\section*{Decision delay of a sense-amplifier flip-flop}

\subsection*{Circuit, conventions and premises}

I want the time from the clock edge to a decided output, as a function of the input difference. The stage has an n-channel input pair with a clocked tail current $I$. Above the pair sit two cross-coupled inverters, whose outputs are nodes 1 and 2. The input transistor on side $k$ draws its current from node $k$ through the n-channel transistor of the inverter on that side. The p-channel transistors of the inverters are the loads. Each load has its source at the supply $V_{DD}$ and its gate at the opposite output node.

I write $V_T>0$ for the magnitude of the load threshold, and $C$ for the capacitance from each output node to fixed potentials. The input difference is $\Delta V_{in}=V_{in,1}-V_{in,2}$, and I take it positive; the other sign exchanges the two sides. The output difference is $V=v_2-v_1$. My premises are these.

\begin{enumerate}
\item Both output nodes start at $V_{DD}$. The tail current steps from zero to $I$ at $t=0$ and stays constant through the first phase. The inputs are constant in time.
\item In the first phase both input transistors are saturated and matched, and follow the square law
\begin{equation}
I_k=\frac{\beta}{2}V_k^2 ,\qquad V_k\ge 0,
\label{eq:square}
\end{equation}
where $V_k$ is the gate-source voltage minus the n-channel threshold. The factor $\beta$ is defined with the $1/2$ shown.
\item The n-channel transistors of the inverters pass $I_1$ and $I_2$ unchanged in the first phase, and no charge is stored at their sources.
\item A load carries no current until its gate is $V_T$ below $V_{DD}$. The first load to reach this point ends the first phase.
\item From that moment the cross-coupled inverters act as a linear latch with constant coefficients, up to the output difference $V_f$ at which I call the decision made.
\item In the second phase the input pair adds no differential current. I relax this premise further on.
\item There is no noise and no mismatch.
\end{enumerate}

\subsection*{How the pair splits the tail current}

The two sources are joined, so $V_1-V_2=\Delta V_{in}$. With the mean $m=(V_1+V_2)/2$ I have $V_{1,2}=m\pm\Delta V_{in}/2$. The sum of the currents must be $I$:
\begin{equation}
I=\frac{\beta}{2}\left(V_1^2+V_2^2\right)=\beta\left(m^2+\frac{\Delta V_{in}^2}{4}\right)
\quad\Rightarrow\quad
m=\sqrt{\frac{I}{\beta}-\frac{\Delta V_{in}^2}{4}} .
\label{eq:mean}
\end{equation}
The difference of the currents is
\begin{equation}
I_1-I_2=\frac{\beta}{2}(V_1-V_2)(V_1+V_2)=\beta\, m\,\Delta V_{in}.
\label{eq:diff}
\end{equation}
At balance, equation (\ref{eq:mean}) gives the overdrive $V_{ov}=\sqrt{I/\beta}$ on both sides. This is the natural scale for the input, so I define
\begin{equation}
s=\frac{\Delta V_{in}}{V_{ov}}=\Delta V_{in}\sqrt{\frac{\beta}{I}},\qquad
u=\frac{I_1-I_2}{I}=s\sqrt{1-\frac{s^2}{4}} .
\label{eq:su}
\end{equation}
The expression for $u$ follows by putting (\ref{eq:mean}) into (\ref{eq:diff}) and dividing by $I$. The individual currents are
\begin{equation}
I_1=\frac{I}{2}(1+u),\qquad I_2=\frac{I}{2}(1-u).
\label{eq:split}
\end{equation}
The condition $V_2\ge0$ means $m\ge\Delta V_{in}/2$, which is $s\le\sqrt2$. At the upper end $u=1$, and the whole tail current flows on side 1.

\subsection*{First phase: discharge by one load threshold}

While both loads are off, the currents of the input pair discharge the output capacitances:
\begin{equation}
v_1=V_{DD}-\frac{I_1t}{C},\qquad v_2=V_{DD}-\frac{I_2t}{C}.
\label{eq:ramps}
\end{equation}
Node 1 falls faster because $I_1>I_2$. It therefore turns on the load whose gate it drives, which is the load of node 2. This happens when $v_1=V_{DD}-V_T$, at the time
\begin{equation}
t_1=\frac{CV_T}{I_1}=\frac{2CV_T}{I}\,\frac{1}{1+u}.
\label{eq:t1}
\end{equation}
The output difference at that time is the seed for the latch:
\begin{equation}
V(t_1)=\frac{(I_1-I_2)\,t_1}{C}=V_T\,\frac{I_1-I_2}{I_1}=2V_T\,\frac{u}{1+u}.
\label{eq:seed}
\end{equation}
The capacitance has cancelled: a larger $C$ slows the separation of the nodes and lengthens the phase by the same factor.

For a small input I expand in $s$. Equation (\ref{eq:su}) gives $u=s+O(s^3)$, so the leading terms of (\ref{eq:t1}) and (\ref{eq:seed}) are
\begin{equation}
t_0=\frac{2CV_T}{I},\qquad
\Delta V_0=2V_Ts=2V_T\sqrt{\frac{\beta}{I}}\;\Delta V_{in}.
\label{eq:small}
\end{equation}
The first phase thus has the voltage gain
\begin{equation}
A=\frac{\Delta V_0}{\Delta V_{in}}=2V_T\sqrt{\frac{\beta}{I}}=\frac{2V_T}{V_{ov}} .
\label{eq:gain}
\end{equation}
It amplifies when $V_{ov}<2V_T$, which is the same as $I<4\beta V_T^2$. For a larger tail current the seed is smaller than the input difference.

\subsection*{Second phase: regeneration}

I now measure $v_1$ and $v_2$ from a fixed reference potential, which leaves their difference unchanged. An inverter draws more current out of its output node when its input rises. In the linear latch the currents leaving the nodes are therefore
\begin{equation}
i_1=i_c+g_xv_2+g_ov_1,\qquad i_2=i_c+g_xv_1+g_ov_2 .
\label{eq:latch}
\end{equation}
Here $i_c$ is common to both nodes, $g_x$ is the summed transconductance of the n- and p-channel transistors of one inverter, and $g_o$ is its output conductance. With $C\,dv_k/dt=-i_k$, subtraction removes $i_c$:
\begin{equation}
C\frac{dV}{dt}=i_1-i_2=(g_x-g_o)V\equiv g_mV .
\label{eq:regen}
\end{equation}
The quantity $g_m$ in the delay is this net transconductance, and regeneration requires $g_m>0$. With the regeneration time $\tau=C/g_m$, the solution grows as $V=V(t_1)\,e^{(t-t_1)/\tau}$. For $V_f>V(t_1)$ the second phase lasts
\begin{equation}
t_2=\int_{V(t_1)}^{V_f}\frac{C\,dV}{g_mV}=\tau\ln\frac{V_f}{V(t_1)} .
\label{eq:t2}
\end{equation}

\subsection*{The decision delay}

Adding (\ref{eq:t1}) and (\ref{eq:t2}) gives the delay for any input with $0<s\le\sqrt2$ that leaves the seed below $V_f$:
\begin{equation}
T=\frac{2CV_T}{I}\,\frac{1}{1+u}+\frac{C}{g_m}\ln\frac{V_f(1+u)}{2V_Tu}.
\label{eq:full}
\end{equation}
With the leading terms (\ref{eq:small}) it becomes the compact result
\begin{equation}
t_d=\frac{2CV_T}{I}+\frac{C}{g_m}\ln\frac{V_f}{\Delta V_0},\qquad
\Delta V_0=2V_T\sqrt{\frac{\beta}{I}}\;\Delta V_{in}.
\label{eq:compact}
\end{equation}

To see what the compact form leaves out, I subtract. From (\ref{eq:su}), $\ln(u/s)=\frac12\ln(1-s^2/4)$, and so
\begin{equation}
T-t_d=-\frac{2CV_T}{I}\,\frac{u}{1+u}
+\frac{C}{g_m}\left[\ln(1+u)-\frac12\ln\left(1-\frac{s^2}{4}\right)\right].
\label{eq:error}
\end{equation}
To first order in $s$ this is
\begin{equation}
T-t_d=s\left(\frac{C}{g_m}-\frac{2CV_T}{I}\right)+O(s^2).
\label{eq:first}
\end{equation}
The two contributions have opposite signs. The larger current on side 1 ends the first phase earlier, but it also leaves a smaller seed. For $g_m>I/(2V_T)$ the earlier end wins, and the compact form overestimates the delay of a sufficiently small input. As $\Delta V_{in}\to0$ the difference $T-t_d$ vanishes while $t_d$ itself diverges.

\subsection*{Keeping the input pair in the second phase}

I now replace premise 6. Let the pair continue to supply a constant fraction $\theta$ of its first-phase current difference, with $0\le\theta\le1$. This current pulls node 1 down relative to node 2, so it has the same sign as the regenerative term:
\begin{equation}
C\frac{dV}{dt}=g_mV+\theta uI .
\label{eq:driven}
\end{equation}
Separating the variables and integrating from the seed to $V_f$ gives
\begin{equation}
t_2(\theta)=\frac{C}{g_m}\ln\frac{V_f+\theta uI/g_m}{V(t_1)+\theta uI/g_m}.
\label{eq:theta}
\end{equation}
For $V_f>V(t_1)$, adding the same positive voltage to numerator and denominator lowers the ratio. The time $t_2(\theta)$ therefore falls as $\theta$ rises. Within this extended model, the delay (\ref{eq:full}) is the upper end of a bracket, and $\theta=1$ gives the lower end.

\subsection*{What the formula says about the receiver}

\textbf{Input difference.} Since $\Delta V_{in}$ enters (\ref{eq:compact}) through the logarithm,
\begin{equation}
\frac{\partial t_d}{\partial\ln\Delta V_{in}}=-\tau .
\label{eq:sens}
\end{equation}
Halving the input difference adds $\tau\ln2$ to the delay, whatever the values of $I$, $\beta$ and $V_T$.

\textbf{Tail current.} A larger $I$ shortens the first phase but reduces the seed. With $g_m$ and the other parameters held fixed,
\begin{equation}
\frac{\partial t_d}{\partial I}=-\frac{2CV_T}{I^2}+\frac{C}{2g_mI}
=\frac{C}{2g_mI^2}\left(I-4g_mV_T\right).
\label{eq:current}
\end{equation}
The derivative is negative below $I_*=4g_mV_T$ and positive above it. The compact delay thus has its minimum at $I_*$, provided that the small-input condition and $\Delta V_0<V_f$ still hold there.

\textbf{Metastability.} Suppose the output is read at a time $t_w>t_0$ after the clock edge. Setting $t_d=t_w$ in (\ref{eq:compact}) and solving for the input gives the smallest difference that is decided in time:
\begin{equation}
\Delta V_{min}=\frac{V_f}{A}\,\exp\left(-\frac{t_w-t_0}{\tau}\right).
\label{eq:window}
\end{equation}
Inputs with $|\Delta V_{in}|<\Delta V_{min}$ leave the output undecided at $t_w$. Each further $\tau$ of waiting shrinks this interval by the factor $e$. No finite $t_w$ reduces it to zero, because $V=0$ is a stationary solution of (\ref{eq:regen}).

\subsection*{Numerical illustration: a low-swing on-chip bus receiver}

A single bus wire swings by 100 mV, and the second input of the receiver is held at the middle of the swing. Either logic level then gives $|\Delta V_{in}|=$ 50 mV. The output is read $t_w=$ 200 ps after the clock edge.

For the circuit I use a model receiver with these assumed parameters: $I=$ 100 $\mu$A, $\beta=$ 1 mA/V$^2$, $C=$ 10 fF, $V_T=$ 0.3 V, $g_m=$ 0.5 mA/V and $V_f=$ 0.4 V. All the results below belong to this model.

The balanced overdrive is $V_{ov}=$ 316 mV, so $s=$ 0.158, which lies below the limit $\sqrt2$. The tail current splits into $I_1=$ 57.9 $\mu$A and $I_2=$ 42.1 $\mu$A. The gain of the first phase is $A=$ 1.90, and the compact seed is $\Delta V_0=$ 94.9 mV. The two parts of the compact delay are
\begin{itemize}
\item discharge: $t_0=$ 60 ps;
\item regeneration: $\tau\ln(V_f/\Delta V_0)=$ 28.8 ps, with $\tau=$ 20 ps.
\end{itemize}
Their sum is $t_d=$ 88.8 ps.

The full split of the tail current, equation (\ref{eq:full}), gives $T=$ 83.6 ps. The compact form is the larger of the two, by 5.18 ps. If the input pair keeps its whole current difference through the second phase, equations (\ref{eq:t1}) and (\ref{eq:theta}) with $\theta=1$ give 78.6 ps.

The tail current lies below $I_*=$ 600 $\mu$A, so a small increase of $I$ at fixed $g_m$ shortens $t_d$. A second wire carrying the complementary signal, in place of the fixed reference, would double $|\Delta V_{in}|$ and reduce $t_d$ by $\tau\ln2=$ 13.9 ps.

At the reading time the undecided interval extends to $\Delta V_{min}=$ 0.192 mV on either side of zero. The input difference of 50 mV lies outside it, and the receiver decides with 111 ps to spare by the compact formula.

The plot below shows the compact delay, the full delay and the delay with $\theta=1$ against the input difference, with the tail current held at 100 $\mu$A and the other circuit parameters at the values above. The compact and full curves merge towards small inputs and separate towards large ones, while the curve for $\theta=1$ stays below the full delay throughout. The compact curve crosses the reading time at $\Delta V_{min}$, far to the left of the bus input.

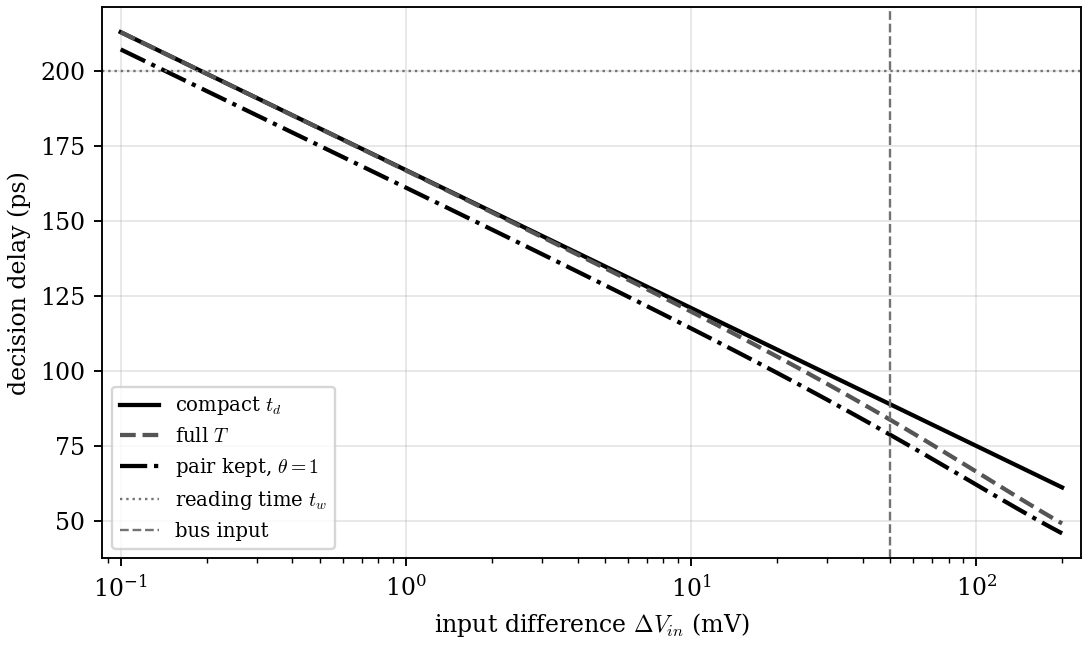

